**The result under comment.** A bath of volume $V$ holds ammonium at concentration $s$ and at first no fluorosilicate. Each wafer gives up oxide of area $A$ and thickness $d$, with density $\rho$ and molar mass $M$. If all dissolved oxide becomes $\mathrm{SiF_6^{2-}}$ and ammonium stays at $s$, the bath at equilibrium holds $(\mathrm{NH_4})_2\mathrm{SiF_6}$ in solution for up to

$$N=\frac{V M K_{sp}}{\rho A d\,s^2}$$

wafers before it precipitates. Here $K_{sp}=[\mathrm{NH_4^+}]^2[\mathrm{SiF_6^{2-}}]$ at saturation, in concentrations. Temperature and activity coefficients are held fixed, also on dilution, so $K_{sp}$ is one constant throughout. Volumes add, and nothing leaves the bath by evaporation or with the wafers. Under the same premises, a fresh bath diluted to half the ammonium concentration takes $4N$ wafers if its volume is kept at $V$, and $8N$ if its volume is doubled.

**Margin, at "all dissolved oxide becomes $\mathrm{SiF_6^{2-}}$".** The premise is the reaction

$$\mathrm{SiO_2+4\,HF+2\,F^-\to SiF_6^{2-}+2\,H_2O}.$$

One mole of oxide gives one mole of fluorosilicate, so $n$ wafers bring the silicon concentration to

$$c=\frac{n\,\rho A d}{M V}.$$

The reagents must suffice. If the bath is made up with HF at $h$ and $\mathrm{NH_4F}$ at $s$, this requires $4c\le h$ and $2c\le s$.

**Margin, at "ammonium stays at $s$".** Ammonium does not appear in the reaction. With its loss of protons to form ammonia neglected as a premise, its concentration remains $s$ until the first crystal forms. No outside supply is needed up to that point.

**Margin, at "before it precipitates": the smallest model.** Give silicon two places: $u$ in solution and $p$ in crystals, both in moles per bath volume. Hold ammonium at $s$ even after crystals form. Equilibrium then means

$$u+p=c,\qquad p\ge 0,\qquad s^2u\le K_{sp},\qquad p\,(K_{sp}-s^2u)=0.$$

The last condition says that crystals coexist only with a saturated solution. With $c^*=K_{sp}/s^2$, the solution is

$$u=\min(c,c^*),\qquad p=\max(0,\,c-c^*).$$

Crystals appear when $c$ exceeds $c^*$. Setting $n\rho Ad/(MV)=c^*$ and solving for $n$ returns the general formula for $N$, with no approximation beyond the stated premises.

**Margin, at "diluted to half".** Halving the ammonium concentration multiplies $c^*$ by 4. The wafer count also depends on what happens to the volume:

- Replace half the bath by water: $V$ is unchanged, and the limit is $4N$.
- Add an equal volume of water: $V$ doubles, and the limit is $8N$.

For numbers, take a model bath of 20 L with assumed values $s=$ 10 mol/L, $h=$ 4 mol/L and $K_{sp}=$ 8 mol³/L³. Each wafer carries 700 cm² of oxide, 1000 nm thick, with an assumed density of 2.2 g/cm³. The formula mass of $\mathrm{SiO_2}$ is 60.08 amu. One wafer releases 2.56 mmol of silicon.

| Fresh bath | Ammonium (mol/L) | $c^*$ (mol/L) | Whole wafers |
|---|---:|---:|---:|
| original | 10 | 0.0800 | 624 |
| half replaced by water | 5 | 0.320 | 2496 |
| equal volume of water added | 5 | 0.320 | 4993 |

The factors 4 and 8 apply to $N$ before it is rounded down. In both diluted baths, reaching $c^*$ uses 1.28 mol/L of HF out of 2 mol/L, so the reagent condition is met.

**Margin, at "fresh".** Suppose $N$ wafers have been stripped before the dilution. Replacing half of the mixed bath also removes half of its fluorosilicate, which leaves the load of $N/2$ wafers. The bath can take $4N-N/2=7N/2$ more. Adding an equal volume of water removes nothing, so that bath can take $8N-N=7N$ more.

**Margin, beyond the limit: is the held ammonium essential?** Now let the crystals draw their ammonium from the bath, two ions per $\mathrm{SiF_6^{2-}}$. Saturation reads $(s-2p)^2(c-p)=K_{sp}$, or

$$c=p+\frac{K_{sp}}{(s-2p)^2},\qquad 0\le p<\frac{s}{2}.$$

The right side increases with $p$ and equals $c^*$ at $p=0$. Crystals therefore start at the same $c^*$, and the general formula for $N$ stands. What changes is the amount that follows:

$$\left.\frac{dp}{dc}\right|_{c^*}=\frac{1}{1+4c^*/s},$$

whereas the smallest model has slope 1.

In the bath with half its volume replaced, load silicon to $c=\tfrac54c^*$. The smallest model gives $p=$ 0.0800 mol/L; the bath without an ammonium supply gives 0.0632 mol/L. Losing ammonium raises the fluorosilicate concentration that the solution can hold, so less crystal forms. The two models share the onset of precipitation and differ in the yield beyond it.

Letting the crystals draw their ammonium from the bath leaves the onset at $c^*$ in place and lowers the curve beyond it. The figure plots $p$ against $c$ for both models in the bath with half its volume replaced, with ammonium initially at 5 mol/L and $K_{sp}=$ 8 mol³/L³. Both curves leave zero at the same $c^*$, and the gap between them widens as more silicon is loaded.

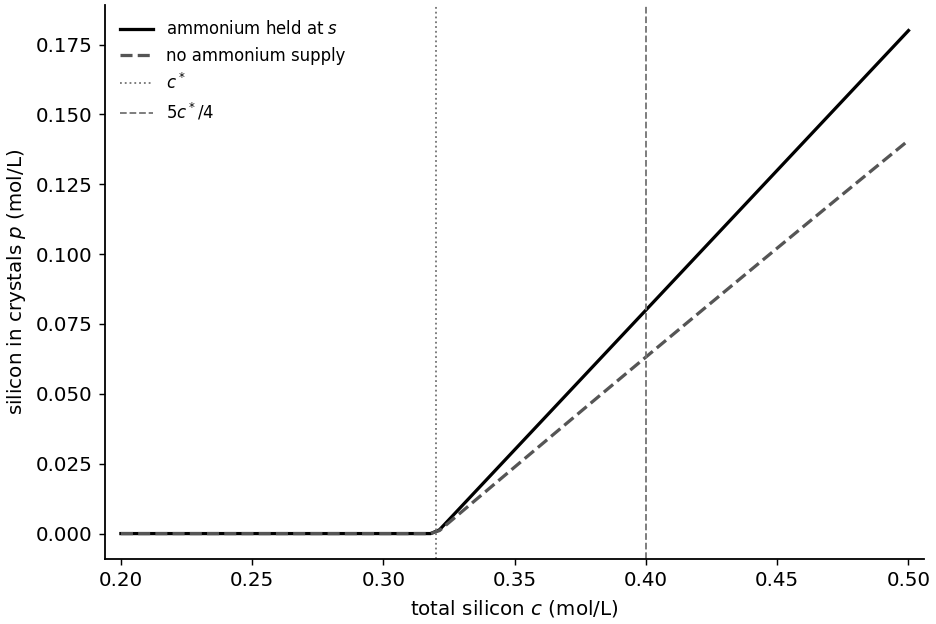

